# Energy release rate of a debond between copper and a nitride cap

A crack runs along the flat interface $y=0$ between a nitride cap (body 1, $y>0$) and copper (body 2, $y<0$). The aim is to show that

$$G=\frac{(1-\beta^2)\,|K|^2}{E_*},\qquad \frac1{E_*}=\frac12\left(\frac1{E_1'}+\frac1{E_2'}\right).$$

## Conventions

Both bodies are linear elastic, isotropic and in plane strain. Body $j$ has shear modulus $\mu_j$, Poisson ratio $\nu_j$, $\kappa_j=3-4\nu_j$ and plane strain modulus $E_j'=2\mu_j/(1-\nu_j)=8\mu_j/(\kappa_j+1)$.

Traction and opening are written as complex numbers:

$$t=\sigma_{yy}+i\sigma_{xy},\qquad \delta=\delta_y+i\delta_x,\qquad D=\frac{d\delta}{dx}.$$

Here $\delta$ is the displacement of the upper face minus that of the lower. With the tip at $x=0$ and the crack on $x<0$, the complex stress intensity factor $K$ is defined by the singular traction at distance $r$ ahead:

$$t=\frac{K\,r^{i\varepsilon}}{\sqrt{2\pi r}} .$$

Two combinations of the moduli will appear, and they define $\beta$:

$$c_1=\frac{\kappa_1}{\mu_1}+\frac1{\mu_2}=\frac{8(1-\beta)}{E_*},\qquad c_2=\frac{\kappa_2}{\mu_2}+\frac1{\mu_1}=\frac{8(1+\beta)}{E_*}.$$

These are consistent, because $c_1+c_2=8/E_1'+8/E_2'=16/E_*$. Hence $\beta=(c_2-c_1)/(c_2+c_1)$. Since $c_1$ and $c_2$ are positive, $|\beta|<1$. Finally, set

$$e^{2\pi\varepsilon}=\frac{1-\beta}{1+\beta},\qquad\text{so that}\qquad \cosh\pi\varepsilon=\frac1{\sqrt{1-\beta^2}} .$$

**Predict.** The two bodies change places. What happens to $G$ at fixed $|K|$?

The exchange swaps $c_1$ and $c_2$, so $\beta$ changes sign. The stated $G$ contains $\beta^2$ and the symmetric $E_*$, so it stays the same.

## Route 1: tip field and closure work

### Step 1. Reduce elasticity to the line $y=0$

The Kolosov–Muskhelishvili potentials $\varphi,\psi$ of one body give

$$\sigma_{yy}+i\sigma_{xy}=\varphi'+\overline{\varphi'}+\bar z\varphi''+\psi',\qquad 2\mu(u_x-iu_y)=\kappa\overline{\varphi}-\bar z\varphi'-\psi .$$

Let $\omega=z\varphi'+\psi$. On $y=0$, where $\bar z=z=x$, these become

$$t=\omega'+\overline{\varphi'},\qquad 2\mu\,\frac{d}{dx}(u_y+iu_x)=i\left(\kappa\overline{\varphi'}-\omega'\right).$$

The second line used $u_y+iu_x=i(u_x-iu_y)$.

For body 1, $A_1=\omega_1'$ is analytic above the axis, and $B_1(z)=\overline{\varphi_1'(\bar z)}$ is analytic below it. For body 2 the half-planes are exchanged: $A_2$ is analytic below and $B_2$ above.

**Predict.** The traction is the same on both sides along the whole axis. What does this do to the four functions?

Equal tractions mean $A_1+B_1=A_2+B_2$ on the axis, or $A_1-B_2=A_2-B_1$. The left side is analytic above and the right side below, so together they form one function that is single-valued and analytic around the tip.

Seek a field in which all four functions scale as $z^\lambda$ with $-1<\operatorname{Re}\lambda<0$. The lower bound makes the strain energy near the tip finite; the upper bound makes the stress singular. A single-valued function with a singularity weaker than a pole is regular at the tip. A regular function of negative degree vanishes. Therefore

$$A_1=B_2\equiv P\ \text{(above)},\qquad A_2=B_1\equiv Q\ \text{(below)}.$$

Subtracting the displacement gradients of the two bodies gives

$$t=P+Q,\qquad D=\frac i2\,(c_1Q-c_2P)=\frac{4i}{E_*}\left[(1-\beta)Q-(1+\beta)P\right].$$

### Step 2. Find the exponent

Put $P=p\,z^\lambda$ and $Q=q\,z^\lambda$, with $-\pi\le\arg z\le\pi$. The bond ahead requires $D=0$, and the free faces behind require $t=0$:

$$(1-\beta)q=(1+\beta)p,\qquad p\,e^{i\pi\lambda}+q\,e^{-i\pi\lambda}=0 .$$

**Predict.** Eliminate $p/q$. Is $\lambda$ real?

The two conditions give

$$e^{2\pi i\lambda}=-\frac{1+\beta}{1-\beta}=-e^{-2\pi\varepsilon},\qquad \lambda=-\tfrac12+i\varepsilon+n,$$

with $n$ an integer. The admitted range selects $n=0$. The exponent is complex when $\beta\ne0$, and this is the origin of $r^{i\varepsilon}$. Matching $p+q=K/\sqrt{2\pi}$ gives

$$p=\frac{(1-\beta)K}{2\sqrt{2\pi}},\qquad q=\frac{(1+\beta)K}{2\sqrt{2\pi}} .$$

### Step 3. Find the opening

On the crack, $r=-x$ and $Q=-P$, so $D=-8iP/E_*$. There

$$P=-i\,p\,e^{-\pi\varepsilon}r^{-1/2+i\varepsilon},\qquad p\,e^{-\pi\varepsilon}=\frac{\sqrt{1-\beta^2}\,K}{2\sqrt{2\pi}} .$$

Since $d\delta/dr=-D$,

$$\frac{d\delta}{dr}=\frac{4\sqrt{1-\beta^2}}{E_*}\frac{K\,r^{-1/2+i\varepsilon}}{\sqrt{2\pi}},\qquad
\delta(r)=\frac{8\sqrt{1-\beta^2}}{(1+2i\varepsilon)E_*}\frac{K\,r^{1/2+i\varepsilon}}{\sqrt{2\pi}} .$$

### Step 4. Close the crack again

Let the tip advance by $\Delta$. Irwin's closure argument equates the energy released to the work that closes the new segment. The traction grows linearly from zero to its value before the advance, while the opening falls linearly to zero. A point at distance $r$ from the old tip lies $\Delta-r$ behind the new one, so

$$G=\lim_{\Delta\to0}\frac1{2\Delta}\operatorname{Re}\int_0^\Delta\overline{t(r)}\,\delta(\Delta-r)\,dr .$$

The real part appears because $\operatorname{Re}(\bar t\,\delta)=\sigma_{yy}\delta_y+\sigma_{xy}\delta_x$.

**Predict.** The traction and the opening both oscillate. Does an oscillation in $\Delta$ survive in the integral?

With $r=\Delta s$, the powers $\Delta^{-i\varepsilon}$ and $\Delta^{i\varepsilon}$ cancel. What remains is a beta integral:

$$\int_0^1 s^{-1/2-i\varepsilon}(1-s)^{1/2+i\varepsilon}ds
=\Gamma(\tfrac12-i\varepsilon)\,\Gamma(\tfrac32+i\varepsilon)
=\left(\tfrac12+i\varepsilon\right)\frac{\pi}{\cosh\pi\varepsilon}.$$

The factor $\tfrac12+i\varepsilon$ cancels $1+2i\varepsilon$ up to $\tfrac12$. Thus

$$G=\frac12\cdot\frac{|K|^2}{2\pi}\cdot\frac{8\sqrt{1-\beta^2}}{E_*}\cdot\frac{\pi}{2\cosh\pi\varepsilon}
=\frac{(1-\beta^2)|K|^2}{E_*}.$$

One factor $\sqrt{1-\beta^2}$ came from the opening and the other from the integral.

## Route 2: total energy of a finite debond

This route uses Fourier modes in place of the potentials, and the energy of a whole crack in place of work near a tip.

### Step 1. Load one half-plane with one wave

Take the Airy function $\chi=(A+By)e^{-|k|y}e^{ikx}$ in body 1, with

$$\sigma_{xx}=\chi_{yy},\qquad \sigma_{yy}=\chi_{xx},\qquad \sigma_{xy}=-\chi_{xy}.$$

Let $s$ and $q$ now denote the surface values of $\sigma_{yy}$ and $\sigma_{xy}$, and let $\eta=k/|k|$. Then $A=-s/k^2$ and $B-|k|A=iq/k$, apart from the common factor $e^{ikx}$. The surface value of $\sigma_{xx}$ is $s-2i\eta q$. Hooke's law in plane strain gives

$$2\mu_1\frac{du_x}{dx}=(1-\nu_1)\sigma_{xx}-\nu_1\sigma_{yy}=(1-2\nu_1)s-2i\eta(1-\nu_1)q .$$

The slope follows from the shear strain through $\partial_x^2u_y=\partial_x\sigma_{xy}/\mu_1-\partial_y\partial_xu_x$:

$$2\mu_1\frac{du_y}{dx}=-(1-2\nu_1)q-2i\eta(1-\nu_1)s .$$

**Predict.** Combine the two into $u_y+iu_x$. Do $s$ and $q$ enter separately?

They enter through $t=s+iq$ alone:

$$\frac{d}{dx}(u_y+iu_x)=\frac{i}{2\mu_1}\left[(1-2\nu_1)-2\eta(1-\nu_1)\right]t .$$

The bracket is $-1$ for $k>0$ and $\kappa_1$ for $k<0$. Body 2 decays downward, which replaces $|k|$ by $-|k|$ and so reverses $\eta$: its bracket is $\kappa_2$ for $k>0$ and $-1$ for $k<0$. The opening gradient is therefore

$$D=-\frac{i c_2}{2}\,t\quad(k>0),\qquad D=\frac{i c_1}{2}\,t\quad(k<0).$$

### Step 2. Open a debond of length $2a$

Let the crack occupy $|x|<a$ in an unbounded pair of bodies under uniform remote traction $T=\sigma_{yy}^\infty+i\sigma_{xy}^\infty$. In each body a uniform $\sigma_{xx}$ is chosen so that the bonded, uncracked pair has equal strain along $x$.

Split the change of traction into $t-T=P+Q$. Here $P$ collects the waves with $k>0$ and extends analytically to $y>0$; $Q$ collects those with $k<0$ and extends to $y<0$. The conditions are

$$P+Q=-T\quad(|x|<a),\qquad (1-\beta)Q=(1+\beta)P\quad(|x|>a).$$

They are met by

$$P=\frac{(1-\beta)T}{2}(M-1),\qquad Q=\frac{(1+\beta)T}{2}(M-1),$$

$$M(z)=(z+2i\varepsilon a)\,(z+a)^{-1/2-i\varepsilon}(z-a)^{-1/2+i\varepsilon},$$

with the branch cut on the crack. Outside the cut $M$ is continuous, so the bond condition holds. On the cut, the values $M^+$ from above and $M^-$ from below have the ratio $M^+/M^-=-e^{-2\pi\varepsilon}$. Hence $(1-\beta)M^++(1+\beta)M^-=0$, and the faces are free.

**Predict.** Why does the numerator contain $2i\varepsilon a$?

With $w=a/z$, expansion at large $|z|$ gives

$$M=(1+2i\varepsilon w)\left(1-2i\varepsilon w+\tfrac12w^2-2\varepsilon^2w^2+\dots\right)=1+\frac{1+4\varepsilon^2}{2}\frac{a^2}{z^2}+\dots$$

The numerator removes the $1/z$ term. That makes $\int D\,dx=0$, so the opening vanishes at both tips. The singularities are weak enough for finite energy, and the uniqueness theorem of linear elasticity makes this the solution.

### Step 3. Read the opened area from far away

On the crack,

$$D=\frac{2i(1-\beta^2)T}{E_*}\,(M^--M^+).$$

Integration by parts gives $\int\delta\,dx=-\int xD\,dx$. The integral of $x(M^--M^+)$ is a counterclockwise contour integral of $zM$ around the cut. It equals $2\pi i$ times the coefficient of $1/z^2$ in $M$. Therefore

$$\int_{-a}^{a}\delta\,dx=\frac{2\pi a^2(1+4\varepsilon^2)(1-\beta^2)}{E_*}\,T .$$

### Step 4. Differentiate the energy

Traction $T$ applied gradually to the faces restores the uncracked state. The closing work equals the potential energy $U$ that the crack had released:

$$U=\frac12\operatorname{Re}\left(\overline T\int_{-a}^{a}\delta\,dx\right)=\frac{\pi a^2(1+4\varepsilon^2)(1-\beta^2)|T|^2}{E_*}.$$

**Predict.** One tip advances and the other stays. Which derivative of $U$ is $G$?

The interface and load are uniform, so $U$ depends on the crack length $\ell=2a$ and not on its position. Thus

$$G=\frac{dU}{d\ell}=\frac12\frac{dU}{da}=\frac{\pi a(1+4\varepsilon^2)(1-\beta^2)|T|^2}{E_*}.$$

Ahead of the right tip $t=TM$. Letting $x\to a$ gives

$$K=T\sqrt{\pi a}\,(1+2i\varepsilon)(2a)^{-i\varepsilon},\qquad |K|^2=\pi a(1+4\varepsilon^2)|T|^2 .$$

Substitution yields $G=(1-\beta^2)|K|^2/E_*$ for this debond.

The plot below compares the magnitude of the full traction $TM$ ahead of the right tip with that of the singular field set by $K$, for $\beta=$ 0.3. The two curves merge towards the tip, where $K$ is read off. Far ahead the full traction levels off at the remote value, while the singular field keeps falling.

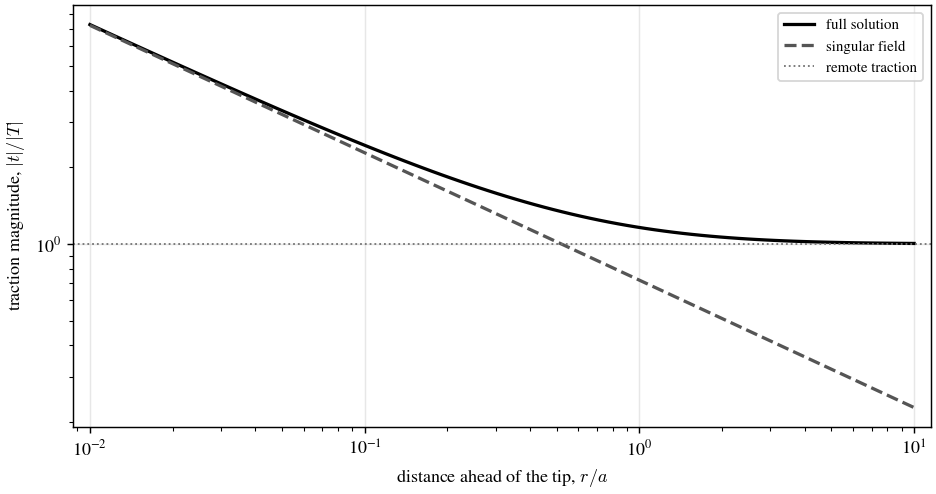

For another debond with the same $K$, use Rice's $J$ integral. It equals $G$ and is independent of path for a straight interface, free crack faces, no body force and bodies uniform along $x$. Shrinking its path to the tip leaves the singular field, which $K$ fixes. Every complex $K$ is reached by a choice of $T$, so the result carries over.

## What each route assumes

Both routes assume small strains, linear isotropic bodies in plane strain, a perfect flat bond ahead and traction-free faces behind.

The last premise deserves a question. **Predict.** Does $\delta_y$ keep one sign as $r\to0$ when $\varepsilon\ne0$?

The phase of $\delta$ contains $\varepsilon\ln r$, which runs without bound, so $\delta_y$ changes sign repeatedly. The result belongs to the linear problem in which the faces remain free of traction even there.

| Premise | Route 1 | Route 2 |
|---|---|---|
| Elastic solution | potentials near one tip | Fourier modes for a whole crack |
| Geometry used | any body with this tip field | unbounded pair, crack of length $2a$ |
| Load used | enters through $K$ | uniform remote traction |
| Energy argument | closure over a short advance along the interface | derivative of total released energy |
| Step to other debonds | $K$ varies continuously with the advance | path independence of $J$ |

## Work the numbers

Copper is modelled as isotropic. Its cubic constants are compiled room-temperature values listed by Blaschke: $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. The model uses the bulk modulus $B_{\rm Cu}=(C_{11}+2C_{12})/3$ and, for $\mu_2$, the mean of

$$\mu_V=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

Then $\nu_2=(3B_{\rm Cu}-2\mu_2)/(6B_{\rm Cu}+2\mu_2)$. The cap is a model nitride with an assumed Young's modulus of 250 GPa and an assumed Poisson ratio of 0.25; its shear modulus is $\mu_1=E_1/[2(1+\nu_1)]$.

| Quantity of the model | Value |
|---|---|
| $E_1'$ (cap) | 267 GPa |
| $E_2'$ (copper) | 145 GPa |
| $E_*$ | 188 GPa |
| $\beta$ | 0.0363 |
| $\varepsilon$ | −0.0116 |

**Exercise 1.** At 100 nm ahead of the tip, the singular field has a normal traction of 800 MPa and a shear traction of 600 MPa. Find $|K|$ and $G$.

Since $|r^{i\varepsilon}|=1$, $|K|=\sqrt{2\pi r}\,|t|=$ 0.793 MPa m$^{1/2}$. The model gives $G=$ 3.34 J/m². The factor $1-\beta^2$ lowers $|K|^2/E_*$ by a fraction $\beta^2=$ 0.00132.

**Exercise 2.** A debond of half-length 1000 nm in the same unbounded model carries a remote normal traction of 100 MPa. Predict how $G$ changes when the length doubles, then find its value.

At fixed $T$, $G$ is proportional to $a$, so it doubles. Before the doubling it is 0.167 J/m²; afterwards it is 0.334 J/m².